# Adiabatic and diabatic Hessians in the quadratic vibronic coupling model

## 1. Premises and conventions

**P1 (coordinates).** The nuclei move in the normal modes of a harmonic reference state with angular frequencies $\omega_i$. From the mass-weighted coordinates $q_i$ we form dimensionless ones, $Q_i=\sqrt{\omega_i/\hbar}\,q_i$. With $w_i=\hbar\omega_i$ and $\partial_i=\partial/\partial Q_i$, the kinetic energy and the reference potential are

$$T=-\frac12\sum_i w_i\,\partial_i^2,\qquad V_{\rm r}=\frac12\sum_i w_iQ_i^2 .$$

The reference point is $Q=0$. All coupling constants and Hessians below have the dimension of energy.

**P2 (diabatic basis).** The electronic space is spanned by $N$ real orthonormal functions $\phi_n(Q)$ whose derivative couplings vanish, $\langle\phi_m|\partial_i\phi_n\rangle=0$. Spin–orbit coupling and states outside this space are omitted. The Hamiltonian is then $T\,\mathbb 1+W(Q)$ with a real symmetric $N\times N$ potential matrix $W$. At $Q=0$ the $\phi_n$ are electronic eigenstates with energies $E_n$.

**P3 (quadratic model).** The elements of $W$ are

$$W_{nn}=E_n+V_{\rm r}+\sum_i\kappa_i^{(n)}Q_i+\frac12\sum_{ij}\gamma_{ij}^{(n)}Q_iQ_j ,$$

$$W_{nm}=\sum_i\lambda_i^{(nm)}Q_i+\frac12\sum_{ij}\mu_{ij}^{(nm)}Q_iQ_j\qquad(n\ne m). \tag{1}$$

The indices $i$ and $j$ run independently over all modes. The constants $\gamma$ and $\mu$ are symmetric in $i,j$, and $\lambda$ and $\mu$ are symmetric in $n,m$. Collecting equal powers of $Q$,

$$W=E+L+\tfrac12K,\qquad L=\sum_iL_iQ_i,\qquad K=\sum_{ij}K_{ij}Q_iQ_j . \tag{2}$$

Here $E=\mathrm{diag}(E_n)$. The matrix $L_i$ has diagonal elements $\kappa_i^{(n)}$ and off-diagonal elements $\lambda_i^{(nm)}$. The matrix $K_{ij}$ has diagonal elements $w_i\delta_{ij}+\gamma_{ij}^{(n)}$ and off-diagonal elements $\mu_{ij}^{(nm)}$.

**Definitions.** The *diabatic Hessian* of state $n$ is that of $W_{nn}$, namely $w_i\delta_{ij}+\gamma_{ij}^{(n)}$. The *adiabatic surfaces* $V_n(Q)$ are the eigenvalues of $W$, with no diagonal Born–Oppenheimer correction added:

$$Wc_n=V_nc_n,\qquad c_n^{\mathsf T}c_n=1,\qquad V_n(0)=E_n . \tag{3}$$

The *adiabatic Hessian* is $H_{ij}^{(n)}=\partial_i\partial_jV_n$ at $Q=0$.

## 2. Hessian of a non-degenerate state

**P4.** In this section and the next, $E_n\ne E_m$ for all $m\ne n$. The other states may be degenerate among themselves.

**Step 1: smoothness.** By P4, $E_n$ is a simple root of $\det(W-V\mathbb 1)$ at $Q=0$. By the implicit function theorem $V_n(Q)$ is analytic near $Q=0$, and $c_n(Q)$ can be chosen real and analytic there. We fix its sign by $c_n(0)=e_n$, the $n$th unit vector.

**Step 2: gradient.** Differentiate (3) with respect to $Q_j$:

$$(W-V_n)\,\partial_jc_n=-(\partial_jW-\partial_jV_n)\,c_n . \tag{4}$$

Multiply from the left by $c_n^{\mathsf T}$. The left side vanishes because $W$ is symmetric, which leaves the Hellmann–Feynman relation

$$\partial_jV_n=c_n^{\mathsf T}(\partial_jW)\,c_n . \tag{5}$$

It holds throughout a neighbourhood of $Q=0$ and may therefore be differentiated again. At $Q=0$ it gives $\partial_jV_n=\kappa_j^{(n)}$, so the adiabatic and diabatic gradients coincide.

**Step 3: response of the eigenvector.** Set $Q=0$ in (4) and multiply by $e_m^{\mathsf T}$ with $m\ne n$:

$$(E_m-E_n)\,e_m^{\mathsf T}\partial_jc_n=-\lambda_j^{(nm)} .$$

Differentiating the normalisation gives $e_n^{\mathsf T}\partial_jc_n=0$. All components are now known:

$$\partial_jc_n\big|_0=\sum_{m\ne n}\frac{\lambda_j^{(nm)}}{E_n-E_m}\,e_m . \tag{6}$$

**Step 4: second derivative.** Write (5) for the index $i$ and differentiate with respect to $Q_j$. The two terms containing $\partial_jc_n$ are equal, since $\partial_iW$ is symmetric and $c_n$ is real:

$$\partial_i\partial_jV_n=c_n^{\mathsf T}(\partial_i\partial_jW)\,c_n+2\,c_n^{\mathsf T}(\partial_iW)\,\partial_jc_n .$$

At $Q=0$ the first term is the $nn$ element of $K_{ij}$. In the second, insert (6) and use $e_n^{\mathsf T}L_ie_m=\lambda_i^{(nm)}$. Under P1–P4,

$$\boxed{H_{ij}^{(n)}=w_i\delta_{ij}+\gamma_{ij}^{(n)}+\sum_{m\ne n}P_{ij}^{(nm)},\qquad P_{ij}^{(nm)}=\frac{2\lambda_i^{(nm)}\lambda_j^{(nm)}}{E_n-E_m}} \tag{7}$$

We call $P^{(nm)}$ a *pole term*, since it has a simple pole in the energy gap.

**Consequences.**

- The constants $\kappa$ and $\mu$ do not appear in (7).
- The derivation used derivatives of $W$ up to second order at $Q=0$, so (7) is unchanged by cubic or higher terms added to (1).
- For any direction $u$ in mode space, $u^{\mathsf T}P^{(nm)}u=2\big(\sum_i\lambda_i^{(nm)}u_i\big)^2/(E_n-E_m)$. A pole term thus has rank at most one, and it is semidefinite with the sign of $E_n-E_m$. Coupling to a higher state lowers the curvature, and coupling to a lower state raises it.
- Two modes that couple the same pair of states have $P_{ij}^{(nm)}\ne0$. The pole term mixes them even if $\gamma^{(n)}$ is diagonal.

## 3. Recovering the diabatic constants

Solving (7) for the quadratic constants gives

$$\boxed{\gamma_{ij}^{(n)}=H_{ij}^{(n)}-w_i\delta_{ij}-\sum_{m\ne n}P_{ij}^{(nm)}} \tag{8}$$

Suppose the subtraction is skipped, so that $H_{ij}^{(n)}-w_i\delta_{ij}$ is used in place of $\gamma_{ij}^{(n)}$ while the $\lambda$ are kept. By (7), the resulting model has the adiabatic Hessian $H^{(n)}+\sum_mP^{(nm)}$. Each pole term is then counted twice.

**If all quadratic constants are free, the adiabatic energies through second order at $Q=0$ do not fix the subtraction.** Rotate the basis by $U=e^X$, where $X=\sum_iX_iQ_i$ and the $X_i$ are real antisymmetric matrices. The new potential matrix is

$$W'=U^{\mathsf T}WU=W+[W,X]+\tfrac12[[W,X],X]+\dots$$

Insert (2) and sort by order in $Q$:

$$W'=E+\big(L+[E,X]\big)+\Big(\tfrac12K+[L,X]+\tfrac12[[E,X],X]\Big)+O(Q^3). \tag{9}$$

The linear term shows that

$$\lambda_i'^{(nm)}=\lambda_i^{(nm)}+(E_n-E_m)\,X_i^{nm} .$$

By P4, the couplings of state $n$ can be given any values in this way. Truncated after the quadratic terms, $W'$ is again of the form (2), with new quadratic constants. Its eigenvalues equal those of $W$ through second order, and (7) applies to both matrices. Hence $\gamma^{(n)}+\sum_mP^{(nm)}$ is invariant, while its two parts change separately. The choice $\lambda'^{(nm)}=0$ moves the pole terms entirely into $\gamma'^{(n)}$.

**Premise P2 fixes it.** The rotated basis has derivative couplings $\langle\phi'_m|\partial_i\phi'_n\rangle=X_i^{mn}$ at $Q=0$, so it satisfies P2 there if and only if all $X_i$ vanish. To express the pole terms through adiabatic quantities, take the adiabatic function $\psi_n=\sum_m(e_m^{\mathsf T}c_n)\,\phi_m$. By P2 and (6), its derivative couplings at the reference point are

$$F_j^{(mn)}\equiv\langle\phi_m|\partial_j\psi_n\rangle\big|_0=\frac{\lambda_j^{(nm)}}{E_n-E_m} .$$

Therefore

$$P_{ij}^{(nm)}=2\,(E_n-E_m)\,F_i^{(mn)}F_j^{(mn)} . \tag{10}$$

Equations (8) and (10) give $\gamma^{(n)}$ from the $w_i$ and from the energies, the adiabatic Hessian and the derivative couplings at a single geometry.

## 4. The state-summed Hessian

Let all $N$ states be non-degenerate at $Q=0$. The numerator of $P^{(nm)}$ is symmetric in $n,m$ and its denominator is antisymmetric, so

$$P_{ij}^{(nm)}=-P_{ij}^{(mn)} .$$

When (7) is summed over $n$, each pair of states occurs once in each order, and the pole terms cancel:

$$\boxed{\partial_i\partial_j\sum_nV_n=N\,w_i\delta_{ij}+\sum_n\gamma_{ij}^{(n)}} \tag{11}$$

A second proof needs no assumption about degeneracy. The sum of the eigenvalues is the trace, $\sum_nV_n=\sum_nW_{nn}$. By (1) this is a quadratic polynomial in $Q$ whose Hessian is the right side of (11). Under P1–P3, equation (11) therefore holds at every $Q$, including points where surfaces intersect. The sum $\sum_n\gamma^{(n)}$ follows from the adiabatic energies and the $w_i$ with no knowledge of the $\lambda$.

## 5. A degenerate level

Replace P4 by **P4′**: a set $\mathcal D$ of states shares the energy $E_{\mathcal D}$ at $Q=0$, and all other states have different energies. The labels $a,b$ refer to states in $\mathcal D$, and $m$ to states outside. Equation (6) would contain zero denominators within $\mathcal D$, so we decouple the level as a whole.

**Step 1: remove the linear coupling to the outside.** Split $L=L_\parallel+L_\perp$, where $L_\perp$ holds the elements between $\mathcal D$ and the outside and $L_\parallel$ is block diagonal. In (9) choose

$$X^{am}=-X^{ma}=-\frac{L^{am}}{E_{\mathcal D}-E_m},$$

with all other elements zero. Then $[E,X]=-L_\perp$, and (9) becomes

$$W'=E+L_\parallel+\tfrac12K+[L_\parallel,X]+\tfrac12[L_\perp,X]+O(Q^3).$$

**Step 2: take the block of the level.** The commutator of the block-diagonal $L_\parallel$ with the block-off-diagonal $X$ has no elements within $\mathcal D$. The other commutator gives

$$\tfrac12[L_\perp,X]^{ab}=\tfrac12\sum_m\big(L^{am}X^{mb}-X^{am}L^{mb}\big)=\sum_m\frac{L^{am}L^{bm}}{E_{\mathcal D}-E_m} .$$

Through second order the block is

$$W_{\rm eff}^{ab}=E_{\mathcal D}\,\delta_{ab}+L^{ab}+\tfrac12K^{ab}+\sum_{m\notin\mathcal D}\frac{L^{am}L^{bm}}{E_{\mathcal D}-E_m} . \tag{12}$$

**Step 3: bound the remainder.** The block $R$ of $W'$ that still connects $\mathcal D$ to the outside is $O(Q^2)$. Eliminating the outside components from the eigenvalue equation adds $R\,(V-W'_{\rm out})^{-1}R^{\mathsf T}$ to the block of the level, where $W'_{\rm out}$ is the outside block. By P4′ the inverse is bounded for $V$ near $E_{\mathcal D}$, so this term is $O(Q^4)$. By Weyl's inequality, a symmetric perturbation shifts no eigenvalue by more than its norm. The eigenvalues of (12) thus equal the adiabatic surfaces of the level up to $O(Q^3)$.

**Step 4: individual sheets.** For a doublet, define $\bar V$ as half the trace of $W_{\rm eff}$, together with $\xi=\frac12(W_{\rm eff}^{11}-W_{\rm eff}^{22})$ and $\eta=W_{\rm eff}^{12}$. The eigenvalues are

$$V_\pm=\bar V\pm\sqrt{\xi^2+\eta^2} . \tag{13}$$

If $\xi$ or $\eta$ has a term linear in $Q$, there is a line $Q=\tau u$ along which the square root starts as a non-zero multiple of $|\tau|$. The energy-ordered sheets then have a kink at $Q=0$ and possess no Hessian there.

**Step 5: sum over the level.** For a contour that encloses $E_{\mathcal D}$ and no other $E_m$, the residue theorem gives

$$\sum_{a\in\mathcal D}V_a=\frac1{2\pi \mathrm i}\oint z\,\mathrm{tr}\,(z-W)^{-1}\,dz .$$

For small $Q$ the integrand is analytic in $Q$ on the contour, so this sum has a Hessian. By Step 3 it is the Hessian of the trace of (12):

$$\partial_i\partial_j\sum_{a\in\mathcal D}V_a\Big|_0=\sum_{a\in\mathcal D}\Big[w_i\delta_{ij}+\gamma_{ij}^{(a)}+\sum_{m\notin\mathcal D}P_{ij}^{(am)}\Big] . \tag{14}$$

Under P1–P3 and P4′, equation (14) replaces (7). The couplings within the level drop out, and the pole terms to outside states remain. Subtracting from (14) these pole terms, and $w_i\delta_{ij}$ once for each state of the level, yields the level sum $\sum_a\gamma_{ij}^{(a)}$.

## 6. A model for the $\tilde A\,^2E$ and $\tilde B\,^2B_2$ states of the allene cation

We assume $D_{2d}$ symmetry at $Q=0$, a doublet $A$ of species $E$ at energy $E_A$, and a state $B$ of species $B_2$ at $E_B=E_A+\Delta$ with $\Delta>0$. The group is generated by $S_4:(x,y,z)\to(y,-x,-z)$ and the reflection $y\to-y$. The three electronic functions transform as $x$, $y$ and $z$, in this order.

The assumed mode set is:

- one $b_2$ mode $Q_s$, transforming as $x^2-y^2$;
- one $b_1$ mode $Q_t$, transforming as $xy$;
- two $e$ pairs $(Q_{kx},Q_{ky})$ with quanta $w_k$, $k=1,2$, transforming as $(xz,yz)$.

Invariance of the Hamiltonian requires each element of $W$ to transform as the product of its two electronic functions. This fixes the form of the linear terms:

$$W=V_{\rm r}\,\mathbb 1+\begin{pmatrix}E_A+\Gamma_A+g_sQ_s&g_tQ_t&\Lambda_x\\ g_tQ_t&E_A+\Gamma_A-g_sQ_s&\Lambda_y\\ \Lambda_x&\Lambda_y&E_B+\Gamma_B\end{pmatrix}, \tag{15}$$

$$\Lambda_\alpha=\sum_k\lambda_kQ_{k\alpha},\qquad \Gamma_n=\frac12\sum_{kl}\gamma_{kl}^{(n)}\big(Q_{kx}Q_{lx}+Q_{ky}Q_{ly}\big),$$

with $\alpha=x,y$ and $n=A,B$. The $\Gamma_n$ are totally symmetric, and all other quadratic constants are set to zero by assumption. The constants $g_s,g_t$ are the Jahn–Teller couplings within the doublet, and the $\lambda_k$ are the pseudo-Jahn–Teller couplings between the doublet and $B$.

From here on, $w=\mathrm{diag}(w_1,w_2)$, $\gamma^{(A)}$ and $\gamma^{(B)}$ are $2\times2$ matrices in $k,l$, and

$$\Pi_{kl}=\frac{2\lambda_k\lambda_l}{\Delta} .$$

**State B.** It satisfies P4, so (7) applies. The modes $Q_{kx}$ couple it to the $x$ component of the doublet, and the modes $Q_{ky}$ to the $y$ component. No pole term connects the two sets or involves $Q_s$ or $Q_t$. The $e$ part of the Hessian consists of two identical blocks,

$$H^{(B)}=w+\gamma^{(B)}+\Pi . \tag{16}$$

**Doublet A.** Equation (12) gives

$$W_{\rm eff}=(E_A+V_{\rm r}+\Gamma_A)\,\mathbb 1+\begin{pmatrix}g_sQ_s&g_tQ_t\\ g_tQ_t&-g_sQ_s\end{pmatrix}-\frac1\Delta\begin{pmatrix}\Lambda_x^2&\Lambda_x\Lambda_y\\ \Lambda_x\Lambda_y&\Lambda_y^2\end{pmatrix}.$$

By (13), the sheets split to first order by $2\sqrt{g_s^2Q_s^2+g_t^2Q_t^2}$. For non-zero $g_s$ and $g_t$ they form a conical intersection and have no Hessian in the full mode space. Their mean is $E_A+V_{\rm r}+\Gamma_A-\Lambda^2/(2\Delta)$ through second order, where $\Lambda^2=\Lambda_x^2+\Lambda_y^2$. Each $e$ block of its Hessian is

$$\bar H^{(A)}=w+\gamma^{(A)}-\tfrac12\Pi . \tag{17}$$

The factor $\frac12$ arises because each $e$ coordinate couples one of the two doublet components to $B$. Adding (16) to twice (17) cancels $\Pi$, as (11) requires:

$$2\bar H^{(A)}+H^{(B)}=3w+2\gamma^{(A)}+\gamma^{(B)} . \tag{18}$$

**Closed-form check.** For $Q_s=Q_t=0$, the vector $(-\Lambda_y,\Lambda_x,0)$ is an eigenvector of (15) with eigenvalue $V_+=V_{\rm r}+E_A+\Gamma_A$. The orthogonal combination of the doublet couples to $B$ with strength $\Lambda$. The remaining $2\times2$ problem has the roots

$$V_{B,-}=V_{\rm r}+\frac{E_A+E_B+\Gamma_A+\Gamma_B}2\pm\sqrt{\frac{(\Delta+\Gamma_B-\Gamma_A)^2}4+\Lambda^2},$$

with the upper sign for $B$. The square root equals $\frac12(\Delta+\Gamma_B-\Gamma_A)+\Lambda^2/\Delta+O(Q^4)$, so

$$V_B=V_{\rm r}+E_B+\Gamma_B+\frac{\Lambda^2}\Delta+O(Q^4),\qquad V_-=V_{\rm r}+E_A+\Gamma_A-\frac{\Lambda^2}\Delta+O(Q^4).$$

The first expansion reproduces (16). Within this subspace both doublet sheets are smooth, with Hessian blocks

$$H^{(+)}=C,\qquad H^{(-)}=C-\Pi,\qquad C=w+\gamma^{(A)} . \tag{19}$$

Their mean reproduces (17).

**Sign of the curvature on the lower sheet.** Let $C$ be positive definite, let $\lambda$ be the column $(\lambda_1,\lambda_2)^{\mathsf T}$, and put $v=\sqrt{2/\Delta}\;C^{-1/2}\lambda$. Then $H^{(-)}=C^{1/2}(\mathbb 1-vv^{\mathsf T})\,C^{1/2}$, and the middle factor has the eigenvalues $1$ and $1-v^{\mathsf T}v$. By Sylvester's law of inertia, $H^{(-)}$ has a negative eigenvalue if and only if

$$\sigma\equiv v^{\mathsf T}v=\frac2\Delta\,\lambda^{\mathsf T}C^{-1}\lambda>1 . \tag{20}$$

## 7. Numerical illustration

All parameters are assumed, so the results belong to the model (15) and are not data for the real cation. We take the gap $\Delta$ = 500 meV, the quanta $w_1$ = 100 meV and $w_2$ = 120 meV, and the couplings $\lambda_1$ = 140 meV and $\lambda_2$ = 100 meV. The assumed quadratic constants are the first two rows of the table. The parameters of $Q_s$ and $Q_t$ do not enter (16)–(20).

The rows marked "numerical" use none of the Hessian formulas. They come from diagonalising (15) at displaced $Q_{1x}$ and $Q_{2x}$ and taking central differences of the eigenvalues with a step of 0.001. The rows marked "recovered" remove the pole terms from these numerical Hessians. All entries are in meV.

| Quantity | $kl=11$ | $kl=12$ | $kl=22$ |
|---|---|---|---|
| $\gamma^{(A)}$, assumed | −10 | 4 | −20 |
| $\gamma^{(B)}$, assumed | −30 | −10 | −20 |
| $\Pi$ | 78.4 | 56.0 | 40.0 |
| $H^{(B)}$ from (16) | 148.4 | 46.0 | 140.0 |
| $H^{(B)}$, numerical | 148.4 | 46.0 | 140.0 |
| $\bar H^{(A)}$ from (17) | 50.8 | -24.0 | 80.0 |
| $\bar H^{(A)}$, numerical | 50.8 | -24.0 | 80.0 |
| $\gamma^{(B)}=H^{(B)}-w-\Pi$, recovered | -30.0 | -10.0 | -20.0 |
| $\gamma^{(A)}=\bar H^{(A)}-w+\frac12\Pi$, recovered | -10.0 | 4.0 | -20.0 |
| $2\bar H^{(A)}+H^{(B)}$, numerical | 250.0 | -2.0 | 300.0 |
| $3w+2\gamma^{(A)}+\gamma^{(B)}$ | 250.0 | -2.0 | 300.0 |

The subtraction returns the assumed constants, and the last two rows confirm the sum rule (18). Without the subtraction, $H^{(B)}-w$ has the elements 48.4, 46.0 and 20.0 meV. Each has the opposite sign to the corresponding element of $\gamma^{(B)}$.

**Harmonic quanta of surface B.** The gradient of this surface vanishes at $Q=0$. For a positive definite Hessian block $H$, the substitution $Q_{kx}=\sqrt{w_k}\,\zeta_k$ turns the harmonic Hamiltonian into

$$-\frac12\sum_k\frac{\partial^2}{\partial\zeta_k^2}+\frac12\,\zeta^{\mathsf T}w^{1/2}Hw^{1/2}\zeta .$$

Its quanta are the square roots of the eigenvalues of $w^{1/2}Hw^{1/2}$:

| Hessian block | Lower quantum (meV) | Upper quantum (meV) |
|---|---|---|
| Diabatic, $w+\gamma^{(B)}$ | 82.3 | 110.6 |
| Adiabatic, $H^{(B)}$ | 103.4 | 144.8 |
| Pole counted twice, $H^{(B)}+\Pi$ | 104.7 | 182.6 |

Counting the pole term twice raises the upper quantum by 37.8 meV above its adiabatic value.

**Lower sheet of the doublet.** The diabatic block $C$ is positive definite, with eigenvalues 88.6 and 101.4 meV. The diagonal elements of $H^{(-)}$ are 11.6 and 60.0 meV, so the lower sheet curves upward along each $e$ mode taken alone. Equation (20), however, gives $\sigma$ = 1.22, which exceeds 1, and the eigenvalues of $H^{(-)}$ are -21.6 and 93.2 meV. The off-diagonal element of the pole term thus makes the lower adiabatic sheet of the model curve downward along a combination of the two $e$ modes, although the diabatic curvature is positive in every $e$ direction.

The gap $\Delta$ is varied in the figure, which shows the diagonal elements of $H^{(-)}$ and the lower eigenvalues of $H^{(-)}$ and $C$, with the $w_k$, $\lambda_k$ and $\gamma^{(A)}$ held at their assumed values. The lower eigenvalue of $H^{(-)}$ turns negative below $\Delta$ = 612 meV, where $\sigma=1$, whereas $H^{(-)}_{11}$ does so only below 436 meV. Between these two gaps, a range that includes the assumed 500 meV, the downward curvature is missed by displacing either mode alone.

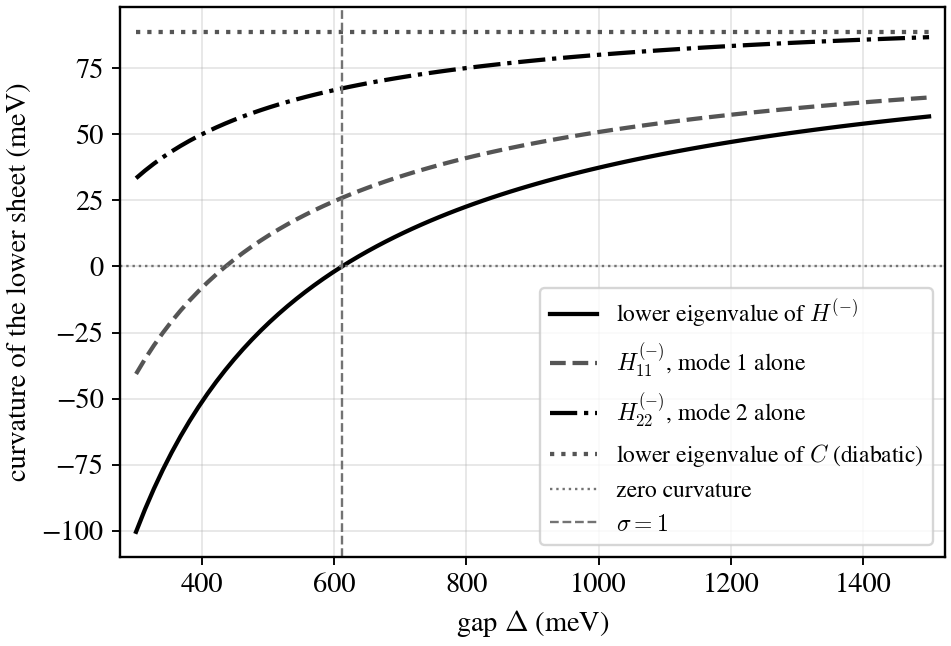

